# Does the width that hides the rotational lines also move the P and R maxima?

## Question

The separation of the P and R maxima of an unresolved band is

$$\Delta_0=\sqrt{8BkT/hc}\qquad\text{or}\qquad \Delta_0=4(1-\zeta)\sqrt{BkT/hc},$$

the first for a linear molecule and the second for a triply degenerate fundamental of a spherical top. I want to use the second formula to read the Coriolis constant $\zeta$ off a contour such as the $\nu_4$ band of SF₆. To try the procedure I replace the molecule by a model spherical top with the assumed round values $B$ = 0.09 cm⁻¹ and $\zeta$ = −0.2, at $T$ = 300 K. I smooth its spectrum with a Gaussian of full width at half maximum $w$ = 4 cm⁻¹.

The contour is smooth because of $w$, yet $w$ does not appear in the formula. At which step was it dropped? What is the first correction, and how far does it move the $\zeta$ that I read off? Does the negative sign of $\zeta$ help or hurt?

## Answer

The width is dropped where the maxima of the contour are identified with the maxima of the envelope of the line strengths. That step assumes a line profile of zero width. Without the assumption the separation becomes, for both kinds of molecule,

$$\Delta=\Delta_0+\frac{w^2}{4\ln 2\;\Delta_0}+O(w^4).$$

In your model the smoothing increases the separation by 1.3%, and the uncorrected formula returns $\zeta$ = -0.215 in place of −0.2. All numbers below belong to the model with your assumed $B$ and $\zeta$.

### Premises and the zero-width result

Energies and $B$ are in wavenumbers, angular momenta are in units of $\hbar$, and $\theta=kT/hc$. The following premises are kept throughout.

- There is one band, starting from the vibrational ground state of a gas in thermal equilibrium.
- The rotor is rigid, with the same $B$ in both vibrational states. In the spherical top, vibration and rotation are coupled by the first-order Coriolis term, with $\zeta<1$.
- Rotation is classical, $B\ll\theta$, and nuclear-spin weights are replaced by their mean.
- The factor $\nu\,(1-e^{-\nu/\theta})$ in the absorption coefficient is taken as constant across the band, and the signal is linear in the absorption coefficient.

Let $J$ and $J'$ be the lower and upper total angular momenta. Number the lines by $m=J+1$ in the R branch and $m=-J$ in the P branch.

**Linear molecule.** A $\Sigma$–$\Sigma$ band has no Q branch. Its lines lie at $\nu_0+2Bm$, with strengths proportional to $|m|\,e^{-Bm(m-1)/\theta}$. In the classical limit this becomes $|m|\,e^{-Bm^2/\theta}$, which peaks at $|m|=\sqrt{\theta/2B}$. Multiplying the distance between the two peaks by the line spacing $d=2B$ gives $\Delta_0=\sqrt{8B\theta}$.

**Spherical top.** The excited mode carries a vibrational angular momentum $\mathbf l$ with $l=1$. Write $\mathbf J'=\mathbf N+\mathbf l$, where $\mathbf N$ belongs to the rotation of the frame. The sign of $\zeta$ is fixed by writing the Coriolis energy as $-2B\zeta\,\mathbf J'\cdot\mathbf l$, where

$$2\,\mathbf J'\cdot\mathbf l=J'(J'+1)+2-N(N+1).$$

The dipole transition excites $\mathbf l$ and leaves $N$ unchanged, so $N=J$. Subtracting the lower energy $BJ(J+1)$ from the upper energy gives

$$\nu=\nu_c+B(1-\zeta)\,[J'(J'+1)-J(J+1)],\qquad \nu_c=\nu_0-2B\zeta. \tag{1}$$

All Q lines fall at $\nu_c$. The P and R lines lie at $\nu_c+md$, with spacing $d=2B(1-\zeta)$.

The population of level $J$ is proportional to $(2J+1)^2e^{-BJ(J+1)/\theta}$. The share of its absorption that goes to $J'$ is the fraction $(2J'+1)/[3(2J+1)]$ of the coupled states that have this $J'$. The line strengths are therefore

$$S\propto(2J+1)(2J'+1)\,e^{-BJ(J+1)/\theta}. \tag{2}$$

In the classical limit each branch takes one third of the band, and the P and R strengths follow $m^2e^{-Bm^2/\theta}$. This peaks at $|m|=\sqrt{\theta/B}$, which gives $\Delta_0=4(1-\zeta)\sqrt{B\theta}$.

Now measure the position in the band by $x=2(\nu-\nu_c)/\Delta_0$, with $\nu_c=\nu_0$ for the linear molecule. The envelopes of unit area are

$$f_{\rm lin}(x)=\tfrac12|x|\,e^{-x^2/2},\qquad f_{\rm sph}(x)=\tfrac13\,\delta(x)+\frac{4}{3\sqrt\pi}\,x^2e^{-x^2}. \tag{3}$$

Both have their P and R maxima at $x=\pm1$.

### Where the assumption enters

The recorded contour is a sum of line profiles, one at each position and weighted by the line strength. Getting from that sum to (3) takes two steps, which make opposite demands on $w$.

The first step replaces the sum over lines by an integral. For a row of equal Gaussian lines with spacing $d$, the Poisson summation formula gives a signal proportional to

$$1+2\sum_{j\ge1}\exp\!\left(-\frac{\pi^2j^2w^2}{4\ln2\;d^2}\right)\cos\frac{2\pi j(\nu-\nu_c)}{d}.$$

At $w=3d$ the relative amplitude of the leading ripple is 2.4 × 10⁻¹⁴. I take $w\ge3d$ as the meaning of "unresolved" and keep this step. The contour is then the convolution

$$F(x)=\int_{-\infty}^{\infty} f(x-y)\,g(y)\,dy,\qquad g(y)=\frac{e^{-y^2/s^2}}{s\sqrt\pi},\qquad s=\frac{w}{\sqrt{\ln2}\;\Delta_0}. \tag{4}$$

The second step sets $F=f$, which is the limit $s\to0$. This is the assumption to be dropped. Since $F$ is even, a maximum at $x_{\max}>0$ means a separation $\Delta=\Delta_0\,x_{\max}$.

### The first correction

Expand $f(x-y)$ in powers of $y$ for $x$ near 1. The odd moments of $g$ vanish and its second moment is $s^2/2$, so

$$F=f+\frac{s^2}{4}f''+O(s^4).$$

The delta function or cusp at $x=0$ reaches $x=1$ through the tail of $g$. That tail carries the factor $e^{-1/s^2}$ and adds nothing to the power series.

Put $x_{\max}=1+\xi$ and use $f'(1)=0$. To first order in $s^2$, the condition $F'=0$ reads

$$f''(1)\,\xi+\frac{s^2}{4}f'''(1)=0.$$

For $x>0$ both envelopes have the form $x^ne^{-nx^2/2}$, with $n=1$ for the linear molecule and $n=2$ for the top. The logarithm $\varphi=n\ln x-nx^2/2$ has

$$\varphi'(1)=0,\qquad\varphi''(1)=-2n,\qquad\varphi'''(1)=2n.$$

Because $\varphi'$ vanishes there, $f''/f=\varphi''$ and $f'''/f=\varphi'''$ at $x=1$. Hence $f'''(1)/f''(1)=-1$ for either $n$, and $\xi=s^2/4$:

$$\Delta=\Delta_0\left[1+\frac{s^2}{4}+O(s^4)\right]=\Delta_0+\frac{w^2}{4\ln2\;\Delta_0}+O(w^4). \tag{5}$$

The sign comes from the skew of each lobe. With $f'''(1)>0$ the lobe falls more steeply toward the band centre than away from it, so averaging over a narrow Gaussian moves the maximum outward.

Inserting $\Delta$ into the zero-width formulas gives the apparent constants $B_{\rm app}=\Delta^2/8\theta$ for the linear molecule and $\zeta_{\rm app}=1-\Delta/(4\sqrt{B\theta})$ for a top of known $B$. By (5), their errors to order $w^2$ are

$$B_{\rm app}-B=\frac{w^2}{16\ln2\;\theta},\qquad \zeta_{\rm app}-\zeta=-\frac{w^2}{64\ln2\,(1-\zeta)\,B\theta}. \tag{6}$$

At this order a negative $\zeta$ comes out too negative.

### Higher orders and the Q branch

For the spherical top the convolution can be done in closed form, which shows how far (5) reaches. Start from the Gaussian integral

$$\int_{-\infty}^{\infty} e^{-\lambda(x-y)^2}g(y)\,dy=\frac{1}{\sqrt{1+\lambda s^2}}\exp\!\left(-\frac{\lambda x^2}{1+\lambda s^2}\right).$$

Applying $-\partial/\partial\lambda$ at $\lambda=1$ produces the convolution of $x^2e^{-x^2}$. With $u=1+s^2$,

$$F(x)=\frac{e^{-x^2/s^2}}{3s\sqrt\pi}+\frac{4}{3\sqrt\pi\,u^{5/2}}\left(x^2+\frac{s^2u}{2}\right)e^{-x^2/u}. \tag{7}$$

The first term is the smoothed Q branch. The slope of the contour is

$$F'(x)=\frac{2x}{3\sqrt\pi}\left[\frac{4\,(x_1^2-x^2)}{u^{7/2}}\,e^{-x^2/u}-\frac{e^{-x^2/s^2}}{s^3}\right],\qquad x_1^2=u\left(1-\frac{s^2}{2}\right).$$

Without the Q branch the maximum would lie at $x_1$. To include it, define $z=(x_1^2-x^2)/(s^2u)$ and use $1/s^2-1/u=1/(s^2u)$. The bracket then vanishes when

$$z\,e^{-z}=K,\qquad K=\frac14\left(1+\frac1{s^2}\right)^{5/2}\exp\!\left(\frac12-\frac1{s^2}\right). \tag{8}$$

The function $ze^{-z}$ has its greatest value, $1/e$, at $z=1$, so for $K<1/e$ there are two roots. For $x>0$ the slope is positive where $ze^{-z}>K$, and $z$ decreases as $x$ grows. The root with $z>1$ is therefore the dip between the Q branch and the lobe, and the root with $z<1$ is the maximum of the lobe. With this smaller root,

$$\frac{\Delta}{\Delta_0}=\sqrt{(1+s^2)\left(1-\frac{s^2}{2}-s^2z\right)}. \tag{9}$$

As $s\to0$, the root $z\simeq K$ vanishes faster than any power of $s$. Expanding the rest gives

$$\frac{\Delta}{\Delta_0}=1+\frac{s^2}{4}-\frac{9s^4}{32}+O(s^6), \tag{10}$$

which confirms (5) and supplies the next term.

Since $z>0$, the Q branch pulls the maxima inward, against the outward shift of (5). Evaluating (9) shows that the excess of $\Delta$ over $\Delta_0$ peaks at 2.5% when $w/\Delta_0$ = 0.30. It passes through zero at $w/\Delta_0$ = 0.37.

As a function of $1/s^2$, $K$ starts from $e^{1/2}/4>1/e$, rises until $1/s^2=3/2$, and then falls monotonically to zero. The equation $K=1/e$ thus has a single solution, which is $s$ = 0.484, or $w/\Delta_0$ = 0.403. There each maximum merges with its dip, at $\Delta/\Delta_0$ = 0.895. For greater widths the contour has no P and R maxima.

### Size in your model

Your parameters give $\theta$ = 208.5 cm⁻¹, a line spacing $d$ = 0.216 cm⁻¹ and $\Delta_0$ = 20.79 cm⁻¹. The P and R maxima survive up to $w$ = 8.4 cm⁻¹. Every width in the table lies between $3d$ and this limit. Widths and shifts are in cm⁻¹.

| $w$ | $\Delta-\Delta_0$ from (5) | $\Delta-\Delta_0$ from (9) | $\zeta_{\rm app}$ from (9) |
|---|---|---|---|
| 1 | 0.017 | 0.017 | -0.201 |
| 2 | 0.069 | 0.068 | -0.204 |
| 4 | 0.278 | 0.261 | -0.215 |
| 6 | 0.624 | 0.505 | -0.229 |
| 8 | 1.110 | -0.396 | -0.177 |

In the last row the Q branch has reversed the sign of the shift.

The shift $\Delta-\Delta_0$ from (9), plotted against $w$, follows the parabola (5) at small widths but turns over at $w$ = 6.3 cm⁻¹ and crosses zero at 7.7 cm⁻¹. The shift without the Q branch, $\Delta_0(x_1-1)$, keeps rising over the same range, so the turnover is due to the Q branch. All three curves are for $B$ = 0.09 cm⁻¹, $\zeta$ = −0.2 and $T$ = 300 K.

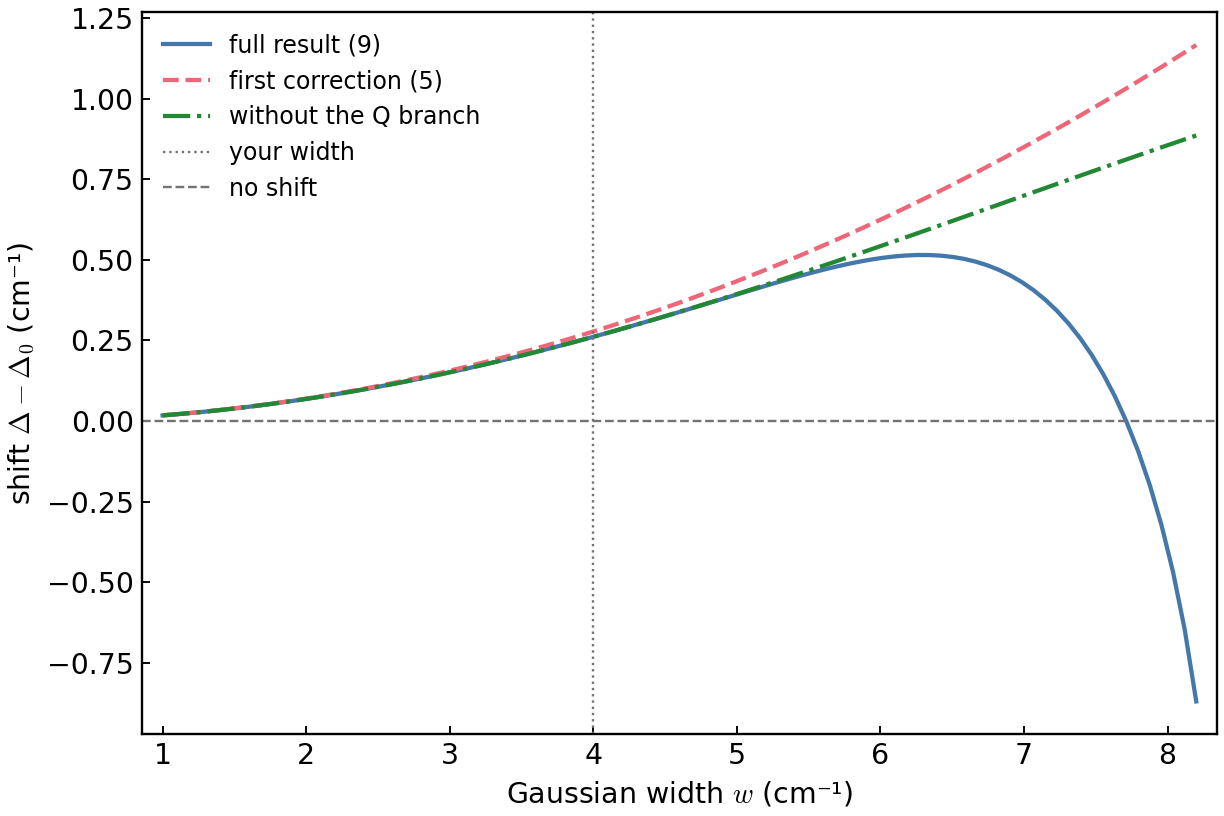

At your width, $s$ = 0.231 and $K$ = 5.2 × 10⁻⁶. The $s^4$ term of (10) contributes −0.017 cm⁻¹, and adding it to (5) reproduces the shift from (9) to better than 1%. Summing the individual Gaussian lines with the positions (1) and strengths (2), without passing to large $J$ or to an integral, gives a shift of 0.263 cm⁻¹. This also agrees with (9) to better than 1%.

The separation measures $1-\zeta$, so a relative error in $\Delta$ appears in $\zeta$ multiplied by $(1-\zeta)/|\zeta|$, here 6.0. The 1.3% excess in the separation thereby becomes an error of 7.5% in $\zeta$.

The negative sign helps, because it widens the band at fixed $B$ and $T$ and so lowers $s$. By (6), a top with the same $B$ and with $\zeta$ = 0.2 would have a leading error in $\zeta$ that is 1.5 times as large.

### Correcting a reading

Squaring (5) gives $\Delta^2=\Delta_0^2+w^2/(2\ln2)+O(w^4)$. Under the four premises above, for a Gaussian profile with $w\ge3d$ and $s^2\ll1$, the Coriolis constant therefore follows from the recorded separation as

$$\zeta=1-\frac{1}{4\sqrt{B\theta}}\sqrt{\Delta^2-\frac{w^2}{2\ln2}}+O(w^4).$$

For your contour, with $\Delta$ = 21.05 cm⁻¹, this gives $\zeta$ = -0.1991, against the uncorrected -0.2151 and the assumed −0.2. The correction reduces the error by more than a factor of ten.